BAND OFFSETS AROUND THE CYCLE GaAs / Al₂O₃ / HfO₂: SOLUTION KEY

PROBLEM

A model gate stack contains three materials: a = GaAs, b = Al₂O₃ and c = HfO₂. Three junctions are considered: a with b, b with c, and c directly with a. Each junction lies between thick, field-free layers, carries no fixed charge, and is unaffected by the other junctions.

Conventions. Electron energy is counted upward, and q > 0 is the elementary charge. For material i:

χ_i is the electron affinity, the depth of the conduction-band edge below the vacuum level.
Φ_i is the depth of the charge neutrality level below the vacuum level.
G_i is the band gap.

The conduction-band offset from i to j is O_ij = E_c(j) − E_c(i). The valence-band offset is V_ij = E_v(j) − E_v(i). Both change sign when i and j are exchanged.

Material data. The gap of GaAs is a compiled value at 300 K (Wing 2021). All other entries are assumed parameters of the model.

a: G_a = 1.42 eV; χ_a = 4.1 eV (assumed); Φ_a = 5.0 eV (assumed)
b: G_b = 6.8 eV (assumed); χ_b = 1.8 eV (assumed); Φ_b = 4.6 eV (assumed)
c: G_c = 5.8 eV (assumed); χ_c = 2.4 eV (assumed); Φ_c = 4.3 eV (assumed)

Junction data. When the neutrality levels of i and j differ by an energy x, D_ij|x| electrons per unit area cross the junction, from the side with the higher level to the side with the lower one. The assumed response densities are

D_ab = 6 × 10¹³ cm⁻² eV⁻¹
D_bc = 4 × 10¹³ cm⁻² eV⁻¹
D_ca = 1.5 × 10¹⁴ cm⁻² eV⁻¹

The transferred charge and the charge left behind form two parallel sheets. Their assumed separation is δ = 0.2 nm, and the assumed relative permittivity between them is ε_r = 4. Both values are shared by the three junctions.

Tasks

(a) Derive the screening factor S_ij and the offset O_ij.
(b) Derive the cyclic sum C = O_ab + O_bc + O_ca, and find when it vanishes.
(c) Calculate the three screening factors and the three conduction-band offsets.
(d) Calculate C. Compare the offsets from GaAs to HfO₂ obtained directly and through Al₂O₃, for both band edges.
(e) Calculate the transferred charges, and confirm C from the dipole steps.
(f) Find the value of D_ca that would make C vanish with all other data unchanged.
(g) Suppose that one fixed conduction-band level is assigned to each material. Find the smallest possible value of the largest error in the three offsets.

SOLUTION

Values are carried unrounded from step to step and rounded when printed.

(a) Screening factor and offset

Before charge transfer the two materials share a vacuum level. Their neutrality levels lie at −Φ_i and −Φ_j, so the initial mismatch is

x⁰_ij = (−Φ_j) − (−Φ_i) = Φ_i − Φ_j.

Let x_ij be the mismatch after charge transfer, again taken as the level of j minus the level of i. Define n_ij as the number of electrons per unit area that pass from j to i. The linear response gives

n_ij = D_ij x_ij.

A negative n_ij means transfer from i to j.

For n_ij > 0, side i carries the sheet charge −q n_ij and side j carries +q n_ij. The field between the sheets has magnitude q n_ij/(ε_r ε₀) and points from j to i. The electron energy on side j therefore falls, relative to side i, by

p_ij = q² n_ij δ/(ε_r ε₀).

This step moves all levels of j rigidly with respect to those of i. The final mismatch obeys

x_ij = x⁰_ij − p_ij = x⁰_ij − K_ij x_ij, with K_ij = q² D_ij δ/(ε_r ε₀).

Solving for x_ij gives

x_ij = S_ij (Φ_i − Φ_j), with S_ij = 1/(1 + K_ij).

K_ij is dimensionless: q²/ε₀ has the unit energy × length, D_ij has 1/(energy × area), and δ has length. Exchanging i and j leaves the junction properties unchanged, so S_ij = S_ji.

In material i the conduction-band edge lies above the neutrality level by

g_i = (−χ_i) − (−Φ_i) = Φ_i − χ_i.

A rigid shift preserves this distance. The offset is thus the difference of the g values plus the remaining mismatch:

O_ij = g_j − g_i + S_ij (Φ_i − Φ_j).

Two limits check the signs. For S_ij = 1 there is no dipole step, and O_ij = χ_i − χ_j. For S_ij → 0 the neutrality levels align, and O_ij = g_j − g_i.

(b) Cyclic sum

Adding the three offsets gives

C = (g_b − g_a) + (g_c − g_b) + (g_a − g_c) + S_ab (Φ_a − Φ_b) + S_bc (Φ_b − Φ_c) + S_ca (Φ_c − Φ_a).

Each g appears once with each sign, so the g terms cancel:

C = S_ab (Φ_a − Φ_b) + S_bc (Φ_b − Φ_c) + S_ca (Φ_c − Φ_a).

Substituting Φ_c − Φ_a = −(Φ_a − Φ_b) − (Φ_b − Φ_c) gives the equivalent form

C = (S_ab − S_ca)(Φ_a − Φ_b) + (S_bc − S_ca)(Φ_b − Φ_c).

If the three factors are equal, both brackets containing S vanish and C = 0 for every choice of neutrality levels.

Conversely, suppose that C = 0 is required for every choice of neutrality levels with the factors held fixed. The choice Φ_b = Φ_c ≠ Φ_a then demands S_ab = S_ca. The choice Φ_a = Φ_b ≠ Φ_c demands S_bc = S_ca. A common factor is therefore necessary and sufficient for closure at arbitrary neutrality levels.

For one particular set of levels, unequal factors can still give C = 0 if the two products in the last form cancel. Part (f) uses this case.

The valence-band offsets have the same cyclic sum. Since E_v = E_c − G,

V_ij = O_ij − (G_j − G_i),

and the gap differences cancel around the cycle.

(c) Screening factors and offsets

The electrostatic constant is

q²/ε₀ = 18.1 eV nm.

For the junction of a with b, the response density is D_ab = 0.600 eV⁻¹ nm⁻², and

K_ab = (18.1 eV nm)(0.600 eV⁻¹ nm⁻²)(0.2 nm)/4 = 0.543.

The same formula gives K_bc = 0.362 and K_ca = 1.36. The screening factors are

S_ab = 1/(1 + 0.543) = 0.648
S_bc = 1/(1 + 0.362) = 0.734
S_ca = 1/(1 + 1.36) = 0.424

The initial mismatches are

Φ_a − Φ_b = 0.4 eV
Φ_b − Φ_c = 0.3 eV
Φ_c − Φ_a = -0.7 eV

The distances from neutrality level to conduction-band edge are

g_a = 0.9 eV
g_b = 2.8 eV
g_c = 1.9 eV

Each distance is positive and smaller than the corresponding gap, so each neutrality level lies inside its gap.

The offset from GaAs to Al₂O₃ in the model is

O_ab = 2.8 eV − 0.9 eV + 0.648 × (0.4 eV) = 2.159 eV.

From Al₂O₃ to HfO₂,

O_bc = 1.9 eV − 2.8 eV + 0.734 × (0.3 eV) = -0.680 eV.

From HfO₂ back to GaAs,

O_ca = 0.9 eV − 1.9 eV + 0.424 × (-0.7 eV) = -1.297 eV.

(d) Cyclic sum and the two routes

The formula of part (b) gives

C = 0.648 × (0.4 eV) + 0.734 × (0.3 eV) + 0.424 × (-0.7 eV)
C = 0.183 eV.

Direct addition of the offsets in part (c) gives the same value.

The direct conduction-band offset from GaAs to HfO₂ is

O_ac = −O_ca = 1.297 eV.

In the stack GaAs/Al₂O₃/HfO₂ with field-free layers, the two junction offsets add:

O_ab + O_bc = 1.480 eV.

By the definition of C,

O_ab + O_bc = O_ac + C.

The HfO₂ conduction-band edge thus lies higher above that of GaAs, by C, when Al₂O₃ separates the two materials.

For the valence band, the gap difference between the end materials is

G_c − G_a = 5.8 eV − 1.42 eV = 4.38 eV.

Subtracting it from the conduction-band offsets gives

direct contact: V_ac = -3.083 eV
through Al₂O₃: V_ab + V_bc = -2.900 eV

Both values are negative, so the HfO₂ valence-band edge lies below that of GaAs. Its depth is smaller by C on the route through Al₂O₃. The same electrostatic shift raises both HfO₂ band edges.

A nonzero C is compatible with energy conservation. If the three materials are joined into a closed ring and the junction steps are retained, the conduction-band energy must return to its starting value after one circuit. The steps contribute C, so the changes inside the layers must add to −C. The layers of such a ring cannot all be field-free when C ≠ 0.

(e) Charges and dipole steps

The final mismatches x_ij = S_ij (Φ_i − Φ_j) give the signed transfers n_ij = D_ij x_ij:

n_ab = 1.56 × 10¹³ cm⁻²
n_bc = 8.81 × 10¹² cm⁻²
n_ca = −4.45 × 10¹³ cm⁻²

The first two signs mean electron transfer from b to a and from c to b. The third sign means transfer from c to a.

The steps p_ij = q² n_ij δ/(ε_r ε₀) are

p_ab = 0.141 eV
p_bc = 0.080 eV
p_ca = -0.403 eV

Since x_ij = x⁰_ij − p_ij and the initial mismatches add to zero around the cycle,

C = −(p_ab + p_bc + p_ca) = 0.183 eV.

This agrees with part (d). The closure failure is the uncancelled sum of the three interface dipole steps.

(f) Response density for closure

Setting C = 0 and solving for the third screening factor gives

S*_ca = [S_ab (Φ_a − Φ_b) + S_bc (Φ_b − Φ_c)]/(Φ_a − Φ_c), for Φ_a ≠ Φ_c.

With the given levels,

S*_ca = [0.648 × (0.4 eV) + 0.734 × (0.3 eV)]/(0.7 eV) = 0.685.

Inverting S = 1/(1 + K) and the definition of K gives

D*_ca = (1/S*_ca − 1) ε_r ε₀/(q² δ) = 5.08 × 10¹³ cm⁻² eV⁻¹.

Here Φ_a > Φ_b > Φ_c, so S*_ca is a weighted mean of S_ab and S_bc with positive weights. It lies between these two factors. At common δ and ε_r, S decreases as D increases, so D*_ca lies between D_bc and D_ab. The three factors remain unequal although C vanishes. This closure belongs to the given neutrality levels.

The direct conduction-band offset from GaAs to HfO₂ falls as D_ca grows and crosses the constant offset through Al₂O₃ at D*_ca. The height of the Al₂O₃ line above the direct curve is C, which is negative to the left of the crossing and positive to the right. Both offsets are plotted against D_ca, with D_ab = 6 × 10¹³ cm⁻² eV⁻¹, D_bc = 4 × 10¹³ cm⁻² eV⁻¹ and all other data held at their given values.

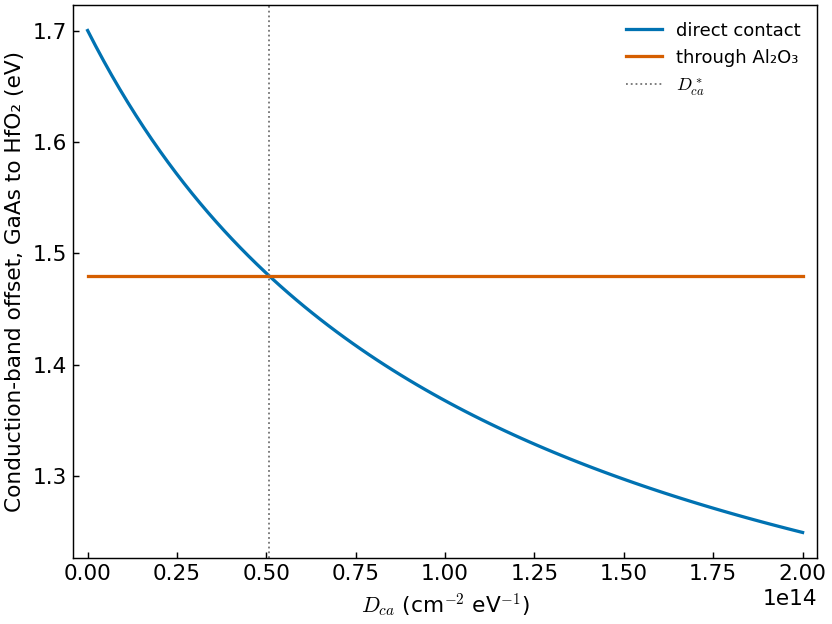

(g) One fixed level for each material

Let e_a, e_b and e_c be the assigned conduction-band levels. The errors in the three offsets are

r_ab = O_ab − (e_b − e_a)
r_bc = O_bc − (e_c − e_b)
r_ca = O_ca − (e_a − e_c)

The assigned levels cancel in the sum:

r_ab + r_bc + r_ca = C.

If all three errors were smaller in magnitude than |C|/3, their sum would be smaller in magnitude than |C|, which contradicts this equation. The largest error is therefore at least |C|/3.

The bound is reached by making all three errors equal to C/3. With e_a = 0 as reference,

e_b = O_ab − C/3 = 2.098 eV
e_c = e_b + O_bc − C/3 = 1.358 eV

The third error is then

r_ca = O_ca + e_c = O_ca + O_ab + O_bc − 2C/3 = C/3.

The same choice minimises the sum of squared errors, because the fixed sum C implies

r_ab² + r_bc² + r_ca² = C²/3 + (r_ab − C/3)² + (r_bc − C/3)² + (r_ca − C/3)².

The smallest possible largest error is

|C|/3 = 0.061 eV.

FINAL RESULTS FOR THE MODEL STACK

Cyclic sum: C = 0.183 eV.
Conduction-band offset from GaAs to HfO₂: 1.297 eV in direct contact and 1.480 eV through Al₂O₃.
Response density that closes the cycle: D*_ca = 5.08 × 10¹³ cm⁻² eV⁻¹.
Smallest possible largest error with one fixed level per material: 0.061 eV.